EWALD STRESS AND THE ALPHA-Z TERM

Conventions and statement

On the system. A cell of volume Ω holds point ions of charge Z_I e at distinct positions x_I and is repeated over the lattice vectors R. With Q = Σ Z_I, a uniform background of charge −Qe per cell makes the crystal neutral. The electric field is periodic with zero cell average, a boundary condition that removes G = 0 from the Coulomb sums over reciprocal vectors G. The Ewald energy E is the electrostatic energy per cell less the self-energies of the isolated ions. Units are Gaussian, with e² = 14.40 eV Å.

On the symbols. The structure factor is S(G) = Σ_I Z_I exp(−iG·x_I), so that S(0) = Q. A pair vector x_I − x_J + R has components r_a and length r. The sum Σ′ runs over I and J in the cell and over all R, omitting the terms with r = 0. The indices a and b are Cartesian and are summed when repeated. The inverse length η > 0 is chosen freely, and G²/4η² means G²/(4η²).

On the sign. A strain maps each position x_a to x_a + ε_ab x_b. The stress is σ_ab = (1/Ω) ∂E/∂ε_ab at ε = 0, with the charges and the fractional coordinates of the ions held fixed. Tension is positive, and the pressure is −(tr σ)/3.

On what α is. Let an electron see ion I through the local pseudopotential v_I(r) = −Z_I e²/r + w_I(r), with w_I spherical and absolutely integrable, and let the cell hold N = Q electrons. Split their density into the mean N/Ω and a remainder of zero mean. The remainder has its components at G ≠ 0 and lies outside the present result. The mean is the background, so its Coulomb energy is already in E. Its energy in the short-range potentials is the alpha-Z term,

E_α = (N/Ω) Σ_I α_I,  α_I = ∫ w_I(r) d³r.

The result. The Ewald stress is

Ωσ_ab = A_ab + B_ab + C_ab,  (1)

A_ab = (2πe²/Ω) Σ_{G≠0} |S(G)|² [exp(−G²/4η²)/G²] [2G_a G_b (1 + G²/4η²)/G² − δ_ab],

B_ab = −(e²/2) Σ′ Z_I Z_J [erfc(ηr)/r + (2η/√π) exp(−η²r²)] r_a r_b/r²,

C_ab = δ_ab πe²Q²/(2Ωη²).

Its trace obeys

Ω tr σ = −E,  (2)

and the alpha-Z term adds a stress σ^α given by

Ωσ^α_ab = −δ_ab E_α.  (3)

On a tool that both routes use. For a smooth, rapidly decaying f with transform f̃(G) = ∫ f(r) exp(−iG·r) d³r, Poisson's summation formula gives

Σ_{I,J,R} Z_I Z_J f(r) = (1/Ω) Σ_G |S(G)|² f̃(G),  (4)

with r = 0 included on the left and G = 0 on the right. The normalised Gaussian g_s(r) = (4πs)^(−3/2) exp(−r²/4s) has the transform exp(−sG²).

Route 1: differentiate the energy

On the energy before it is split. A lattice of unit charges with its own background has the zero-mean potential

ψ(x) = (4π/Ω) Σ_{G≠0} exp(iG·x)/G².

The energy is half the integral of charge density times potential. The uniform background drops out of this integral because ψ has zero mean, which leaves

E = (e²/2) Σ_{I≠J} Z_I Z_J ψ(x_I − x_J) + (e²/2) Σ_I Z_I² lim_{x→0} [ψ(x) − 1/|x|].

On where the Q² term comes from. Write 4π/G² as 4π exp(−G²/4η²)/G² plus 4π[1 − exp(−G²/4η²)]/G². The second piece is the transform of erfc(ηr)/r and tends to π/η² as G → 0. The lattice sum of erfc(ηr)/r therefore has the mean π/(Ωη²), which ψ lacks and which must be subtracted:

ψ(x) = (4π/Ω) Σ_{G≠0} exp(−G²/4η²) exp(iG·x)/G² + Σ_R erfc(η|x + R|)/|x + R| − π/(Ωη²).

Since [erfc(ηr) − 1]/r tends to −2η/√π as r → 0, the energy has four parts:

E = E_G + E_R + E_s + E_0,  (5)

E_G = (2πe²/Ω) Σ_{G≠0} |S(G)|² exp(−G²/4η²)/G²,

E_R = (e²/2) Σ′ Z_I Z_J erfc(ηr)/r,

E_s = −(e²η/√π) Σ_I Z_I²,

E_0 = −πe²Q²/(2Ωη²).

On why η need not follow the strain. The function ψ was defined without η, so ∂E/∂η = 0 for every cell. Any strain dependence given to η is multiplied by this zero in the chain rule, and η may be held fixed. The sums E_G and E_R and their strain derivatives have Gaussian tails, uniformly for small strains, so they may be differentiated term by term.

On what the strain moves. The volume is multiplied by det(1 + ε), and each pair vector by 1 + ε. To keep G·R a multiple of 2π, each G is multiplied by the inverse transpose of 1 + ε, so that G_b changes by −ε_ab G_a to first order. At ε = 0,

∂Ω/∂ε_ab = Ωδ_ab,  ∂r/∂ε_ab = r_a r_b/r,  ∂G²/∂ε_ab = −2G_a G_b.  (6)

The phases G·x_I are unchanged at fixed fractional coordinates, so S(G) has no strain derivative. All three expressions in (6) are symmetric in a and b. A rotation thus costs no energy, and σ is symmetric.

On the bracket in A. The prefactor 1/Ω of E_G gives −δ_ab E_G, which is the last term of the bracket. The summand depends on the strain through G², with

d/d(G²) [exp(−G²/4η²)/G²] = −[exp(−G²/4η²)/G²] (1 + G²/4η²)/G².

Multiplication by −2G_a G_b gives the first term of the bracket. In the factor 1 + G²/4η², the 1 comes from the Coulomb denominator and the G²/4η² from the Gaussian. Together the two contributions make ∂E_G/∂ε_ab = A_ab.

On B and C. In real space,

d/dr [erfc(ηr)/r] = −(1/r) [erfc(ηr)/r + (2η/√π) exp(−η²r²)],

and multiplication by r_a r_b/r gives ∂E_R/∂ε_ab = B_ab. The self term E_s contains no cell dimension and contributes nothing. The term E_0 is proportional to 1/Ω, so its derivative is −δ_ab E_0 = C_ab. This proves (1). Because C depends on η, it cannot be read by itself as the pressure of the background.

On why E_s is in the trace although it has no stress. Taking the three traces with δ_aa = 3 gives

A_aa = −E_G + [πe²/(Ωη²)] Σ_{G≠0} |S(G)|² exp(−G²/4η²),

B_aa = −E_R − (e²η/√π) Σ′ Z_I Z_J exp(−η²r²),

C_aa = −E_0 + πe²Q²/(Ωη²).

The last term of C_aa supplies the missing G = 0 member of the sum in A_aa. By (4) with f = g_s and s = 1/(4η²), the completed sum equals (e²η/√π) Σ Z_I Z_J exp(−η²r²) with r = 0 included. It cancels the sum in B_aa and leaves the r = 0 terms, (e²η/√π) Σ Z_I² = −E_s. The total is −E, which proves (2).

On what the trace can check. The terms just shown to cancel are those of η ∂E/∂η, as differentiation of (5) shows. For sums cut off at a fixed set of terms the identity therefore reads Ω tr σ = −E + η ∂E/∂η. Testing (2) on truncated sums tests whether the energy is stationary in η, and it leaves the traceless part of σ unchecked.

On the α term. The integral α_I runs over all space and belongs to the ion, so the strain does not change it. With N fixed, E_α is proportional to 1/Ω, and the first relation in (6) gives (3). Its trace is −3E_α, where (2) has −E, because the range of w_I does not scale with the cell.

Route 2: average the stress

On the starting point. Here nothing is strained and no energy is differentiated. The electric field F carries the Maxwell stress

T_ab = (F_a F_b − δ_ab F²/2)/(4π),

whose divergence is the force density ρF_a for a charge density ρ. The force on the charges in a region is then the integral of T_ab n_b over its surface, with n the outward normal, so tension is positive as before. The crystal's stress is taken to be the cell average of T plus the internal stress that holds each ion together.

On making the integral finite. The field of a point charge is not square integrable. Give each ion the density Z_I e g_{τ/2}(x − x_I), and let τ → 0 at the end. For G ≠ 0 the Fourier coefficients of the charge density and of the field are

ρ_G = (e/Ω) S(G) exp(−τG²/2),  F_G = −4πi G ρ_G/G².

With zero mean field, Parseval's theorem gives

∫_cell T_ab d³x = (2πe²/Ω) Σ_{G≠0} |S(G)|² exp(−τG²) [2G_a G_b/G⁴ − δ_ab/G²].  (7)

On the stress inside an ion. An isolated Gaussian ion has the field energy

U_I = 2πe²Z_I² ∫ [exp(−τG²)/G²] d³G/(2π)³ = e²Z_I²/(2√(πτ)).

The trace of T is −F²/8π, which is minus the energy density. By spherical symmetry the Maxwell stress of this ion therefore integrates to −δ_ab U_I/3. In equilibrium the sum of Maxwell and internal stress has no divergence and falls off as the inverse fourth power of distance, so an integration by parts shows that its volume integral vanishes. The internal stress thus integrates to +δ_ab U_I/3, and the quantity to be found is

Ωσ_ab = lim_{τ→0} [∫_cell T_ab d³x + (δ_ab/3) Σ_I U_I].  (8)

On removing the denominators. Use the two integrals

exp(−τG²)/G² = ∫_τ^∞ exp(−sG²) ds,

exp(−τG²)/G⁴ = ∫_τ^∞ (s − τ) exp(−sG²) ds.

They turn (7) into 2πe² ∫_τ^∞ K_ab(s) ds, where

K_ab(s) = (1/Ω) Σ_{G≠0} |S(G)|² [2(s − τ) G_a G_b − δ_ab] exp(−sG²).  (9)

Cut the range of s at s₀ = 1/(4η²), with τ < s₀. In this route η marks the point at which an integral is divided, so the total cannot depend on it.

On large s, which gives A. For each G the integral from s₀ to infinity is

[exp(−s₀G²)/G²] [2G_a G_b (1 + (s₀ − τ)G²)/G² − δ_ab].

At τ = 0, with s₀G² = G²/4η², this part of (7) is A_ab. The factor 1 + G²/4η² now arises from the weight s − τ in the integral for 1/G⁴.

On small s, which goes over to real space. To apply (4), add the G = 0 term to (9) and subtract it again; its value is −δ_ab Q²/Ω. A factor G_a G_b in a transform corresponds to −∂_a∂_b acting on the function, and

∂_a∂_b g_s = [r_a r_b/(4s²) − δ_ab/(2s)] g_s.

The kernel becomes

K_ab(s) = δ_ab Q²/Ω − Σ_{I,J,R} Z_I Z_J [(s − τ) r_a r_b/(2s²) + δ_ab τ/s] g_s(r).  (10)

It has three kinds of term: the constant, the pairs with r ≠ 0, and the self terms with r = 0. Each is to be multiplied by 2πe² and integrated from τ to s₀.

On the constant, which gives C. Its contribution is 2πe² δ_ab Q² (s₀ − τ)/Ω. As τ → 0 this tends to δ_ab πe²Q²/(2Ωη²), which is C_ab.

On the pairs, which give B. For r ≠ 0 the factor exp(−r²/4s) bounds the integrand as s → 0 and makes the sum over pairs converge uniformly, so τ may be set to zero under the integral. With s = 1/(4t²), one pair contributes Z_I Z_J times

−2πe² r_a r_b ∫_0^{s₀} [g_s(r)/(2s)] ds = −(2e²/√π) r_a r_b ∫_η^∞ t² exp(−t²r²) dt.

An integration by parts gives

∫_η^∞ t² exp(−t²r²) dt = η exp(−η²r²)/(2r²) + √π erfc(ηr)/(4r³),

and the sum over pairs is B_ab.

On the self terms, which cancel. At r = 0 the isotropic term of the bracket in (10) remains. For ion I it contributes

−2πe² δ_ab Z_I² τ ∫_τ^{s₀} (4πs)^(−3/2) ds/s = −(δ_ab/3) U_I [1 − (τ/s₀)^(3/2)].

The divergent part cancels the internal stress in (8). The remainder is proportional to U_I τ^(3/2), hence to τ, and vanishes in the limit. This proves (1) a second time.

On the trace, which needs no lattice sum. Since tr T = −F²/8π at every point, the trace of the bracket in (8) is minus the field energy of the cell plus Σ U_I. Its limit is −E by the definition of E, which is (2).

On the α term as a sum of tensions. A central pair potential w(r) puts a tension w′(r) on the segment joining the two particles. The volume integral of that stress is the tension times the length times the dyad of the unit vector, or w′(r) r_a r_b/r. Sum this over the uniform electrons and over the ions of one cell. The angular average of r_a r_b/r² is δ_ab/3, so

Ωσ^α_ab = (N/Ω) (δ_ab/3) Σ_I 4π ∫_0^∞ r³ w_I′(r) dr.

If r³w_I vanishes at both ends, integration by parts turns 4π ∫ r³ w_I′ dr into −3α_I, and (3) follows. The stress is isotropic in a cell of any shape, because w_I is spherical and the mean density is uniform.

What each route assumes

Both. The crystal is periodic in three dimensions and neutral, no two ions coincide, and the mean field is zero. The last is a separate premise: a mean field would enter Parseval's theorem as a G = 0 component and add its own Maxwell tensor to the cell average. Both routes use Poisson's formula, and neither uses a result of the other.

Route 1. Ions and background follow the strain homogeneously at fixed charge, and the mean field stays zero in the strained cell. If the fractional coordinates also changed, the chain rule would add the derivative of E with respect to them times their rate of change. The potentials w_I must be integrable and independent of strain, but they need not be differentiable. No local stress field is introduced.

Route 2. The field's stress is the Maxwell tensor T. Each ion is a spherical cloud whose internal stress is taken to be that of the isolated ion, and the point limit follows the cancellation in (8). The background is assigned no mechanical stress of its own. The potentials w_I must be continuously differentiable for r > 0, with r³w_I → 0 at zero and at infinity. No deformed crystal is introduced. The agreement of the routes shows that, under these premises, (1/Ω) ∂E/∂ε_ab equals the cell average of the Maxwell stress plus the internal stress of the ions.

The anisotropic Madelung stress of wurtzite ZnO

On the cell. Take the primitive vectors a₀(1, 0, 0), a₀(1/2, √3/2, 0) and c₀(0, 0, 1). Cations of charge Z₁e sit at the fractional positions (0, 0, 0) and (1/3, 1/3, 1/2), and anions of charge Z₂e lie a distance uc₀ above them. The compiled room-temperature values for ZnO, listed in arXiv:1206.3780, are a₀ = 3.25 Å and c₀ = 5.207 Å, which give Ω = 47.63 Å³. We assume u = 0.38. The charges below are assumed too, so the stresses are those of point-charge models on this lattice.

For the reciprocal vector with integer indices h, k, l,

G² = [16π²/(3a₀²)] (h² − hk + k²) + (2πl/c₀)²,

|S|² = [Z₁² + Z₂² + 2Z₁Z₂ cos(2πlu)] [2 + 2cos(2π(h + k)/3 + πl)].

The sums keep h² − hk + k² ≤ 13 and |l| ≤ 7. In real space they keep the columns of ions out to a squared distance of 13a₀²/3, over at least four periods along z.

On what symmetry leaves open. The threefold axis makes σ diagonal, with σ_xx = σ_yy. With Δ = σ_zz − σ_xx, the trace rule (2) gives

σ_xx = −(E/Ω + Δ)/3,  σ_zz = −(E/Ω − 2Δ)/3.

The strain ε_zz = 2γ/3, ε_xx = ε_yy = −γ/3 preserves the volume to first order, changes ln(c₀/a₀) by γ, and changes E by 2ΩΔγ/3. A positive Δ thus means that E falls when c₀/a₀ is reduced at fixed Ω and u. Neither C nor σ^α contributes to Δ, since both are isotropic.

On a neutral ionic model. Assume Z₁ = −Z₂ = 2. Then Q = 0, there is no background, and C vanishes. Equations (1) and (5) give the following values, with the second row for another assumed u.

u | E (eV per cell) | σ_xx (GPa) | σ_zz (GPa) | Δ (GPa)
0.38 | -95.62 | 107.17 | 107.32 | 0.15
0.375 | -95.64 | 104.55 | 112.59 | 8.04

The mean stress is tensile because E is negative. In the first row it is −(E/Ω)/3 = 107.22 GPa.

On a model with a background. Assume pseudo-ions with Z₁ = 12 and Z₂ = 6, so that Q = 36, and take u = 0.38. The energy is E = -2962.0 eV per cell. The parts of the stress, in GPa, are:

ηa₀ | component | A/Ω | B/Ω | C/Ω | σ
2 | xx | 391.8 | -2492.2 | 5466.7 | 3366.3
3 | xx | 1338.8 | -402.2 | 2429.6 | 3366.3
2 | zz | 276.5 | -2512.5 | 5466.7 | 3230.7
3 | zz | 1189.1 | -388.0 | 2429.6 | 3230.7

Each part changes with η, while the totals agree to one part in a million and satisfy (2) to the same accuracy. The anisotropy is Δ = -135.6 GPa.

The total σ_xx stays flat at 3366.3 GPa when it is plotted with its three parts against ηa₀, for Z₁ = 12, Z₂ = 6 and u = 0.38. At small η the reciprocal sum A is nearly zero, and the negative real-space sum B cancels much of C. As η grows, B dies away and C falls as 1/η², while A rises to make up the difference.

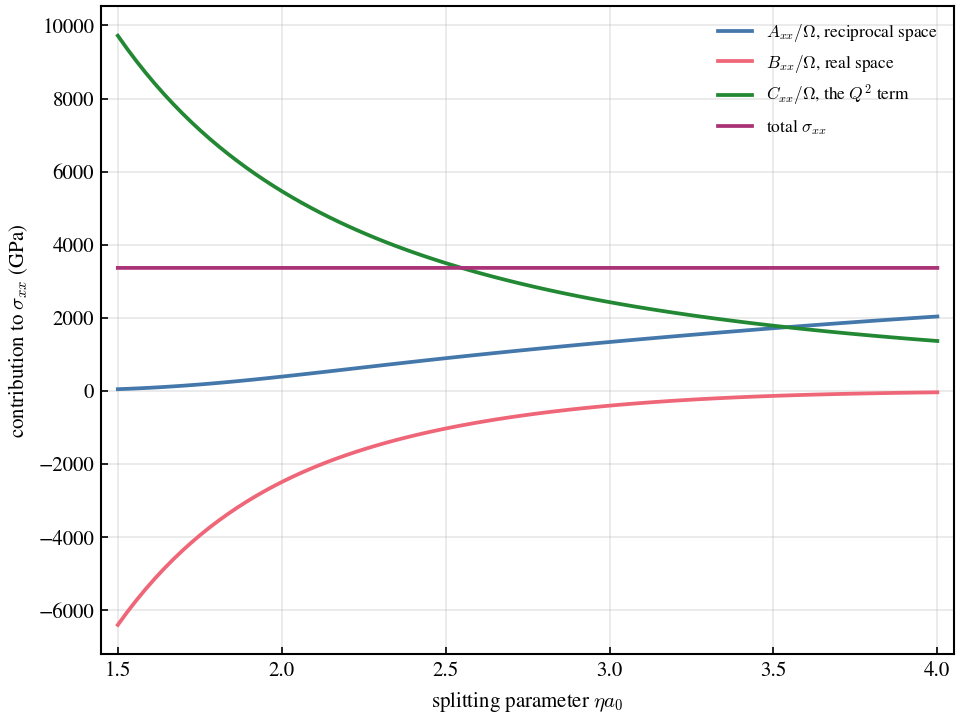

On the α term of this model. Give both ions the potential v_I = −Z_I e² erf(r/r_c)/r, with an assumed core radius r_c = 0.5 Å. Then w_I = Z_I e² erfc(r/r_c)/r, and the G → 0 limit of its transform gives α_I = πZ_I e²r_c². Hence

E_α = πe²Q²r_c²/Ω = 307.7 eV,

which adds -1035.1 GPa to each diagonal component and leaves Δ unchanged. For the particular choice η² = 1/(2r_c²), E_α equals −E_0 and (3) cancels C, so that the Ewald and alpha-Z stresses of this model together equal (A_ab + B_ab)/Ω.